Dear colleague,

Your victim wire is held at 0 V beside a slow input-output signal that rises linearly from 0 to $V=$ 3.3 V. **If you double one of the ramp time, holding resistance, coupling capacitance or ground capacitance, and leave the rest alone, which way does the peak glitch move, and by how much?**

Take the aggressor as an ideal voltage source and the victim as one node, with a constant resistance $R$ and a capacitance $C_g$ to ground, and $C_c$ to the aggressor. The ramp lasts $T$. With $v$ the victim voltage, current balance during the ramp gives

$$(C_c+C_g)\frac{dv}{dt}+\frac{v}{R}=\frac{C_cV}{T},\qquad v(0)=0.$$

The solution rises until $t=T$. The drive then stops and $v$ decays, so the peak is

$$V_p=\frac{VRC_c}{T}\left(1-e^{-x}\right),\qquad x=\frac{T}{R(C_c+C_g)}.$$

The same peak can be written as

$$V_p=\frac{VC_c}{C_c+C_g}\int_0^1 e^{-xy}\,dy.$$

The bracket and the integral are each below one, so $V_p$ is below both $VRC_c/T$ and $VC_c/(C_c+C_g)$.

**By reasoning**

The integral form fixes three signs, because the integral grows as $x$ falls.

- **Longer $T$** raises $x$, so the peak falls.
- **Larger $R$** lowers $x$, so the peak rises.
- **Larger $C_c$** lowers $x$ and also raises the prefactor, so the peak rises.

The bracket form fixes the fourth: **larger $C_g$** lowers $x$ and leaves $VRC_c/T$ alone, so the peak falls.

For the sizes, let $x\gg1$ before and after the change. The victim then settles during the ramp, $C_g$ carries almost no current, and the coupling current $C_cV/T$ flows through $R$. The peak should halve with doubled $T$, double with doubled $R$ or $C_c$, and barely move with doubled $C_g$.

**By calculation**

For a model wire I assume $R=$ 2000 Ω, $C_c=$ 40 fF, $C_g=$ 60 fF and $T=$ 1 ns. Then $x=$ 5 and the starting peak is 262 mV. Putting each doubled value into the formula for $V_p$ gives:

| Doubled | Slow-ramp factor | Calculated factor | New peak (mV) | Change (mV) |
|---|---:|---:|---:|---:|
| $T$ | 1/2 | 0.503 | 132 | −130 |
| $R$ | 2 | 1.85 | 485 | +222 |
| $C_c$ | 2 | 1.96 | 513 | +251 |
| $C_g$ | 1 | 0.963 | 252 | −9.82 |

Two of the factors have short forms in terms of the starting $x$:

$$\frac{V_p(2T)}{V_p(T)}=\frac{1+e^{-x}}{2},\qquad \frac{V_p(2R)}{V_p(R)}=\frac{2}{1+e^{-x/2}}.$$

So doubling $T$ leaves slightly more than half the glitch, and doubling $R$ gives less than twice the glitch. Relative to its slow-ramp factor, the $R$ row falls short the most. Doubling $R$ halves $x$, whereas doubling either capacitance alone lowers $x$ by a smaller factor, since the other capacitance stays fixed.

The slow-ramp estimate, which took $x\gg1$ before and after each change, is tested here by plotting the four calculated factors against the starting ramp time, with starting values $R=$ 2000 Ω, $C_c=$ 40 fF and $C_g=$ 60 fF. Toward long ramps the curves level off at the slow-ramp factors. Toward short ramps doubling $T$ or $R$ hardly moves the peak, and doubling $C_g$ then removes more of the glitch than doubling $T$ does.

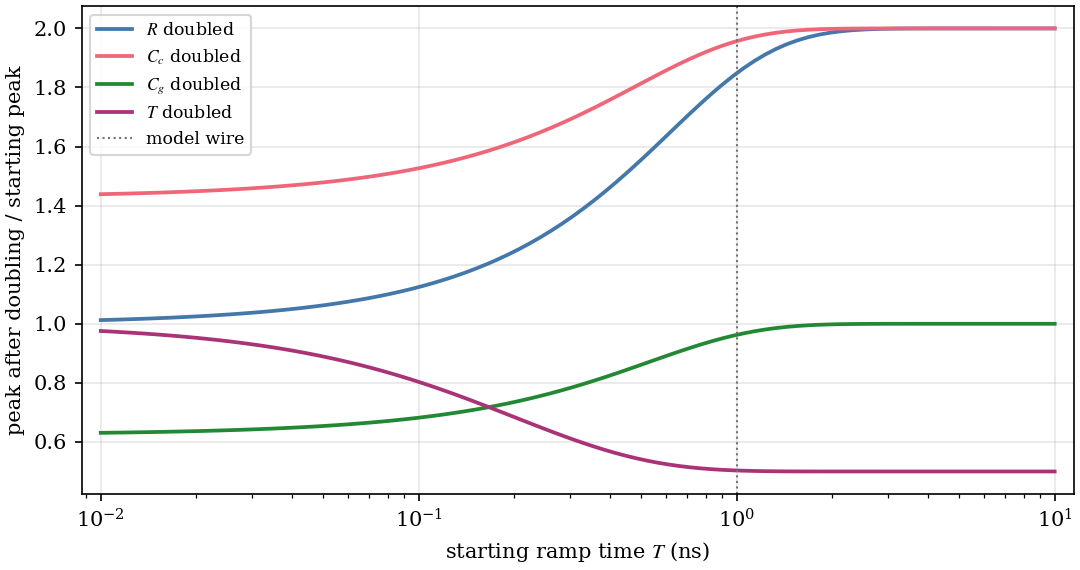

For this model wire, then, doubling the ramp time removes far more of the glitch than doubling the ground capacitance does.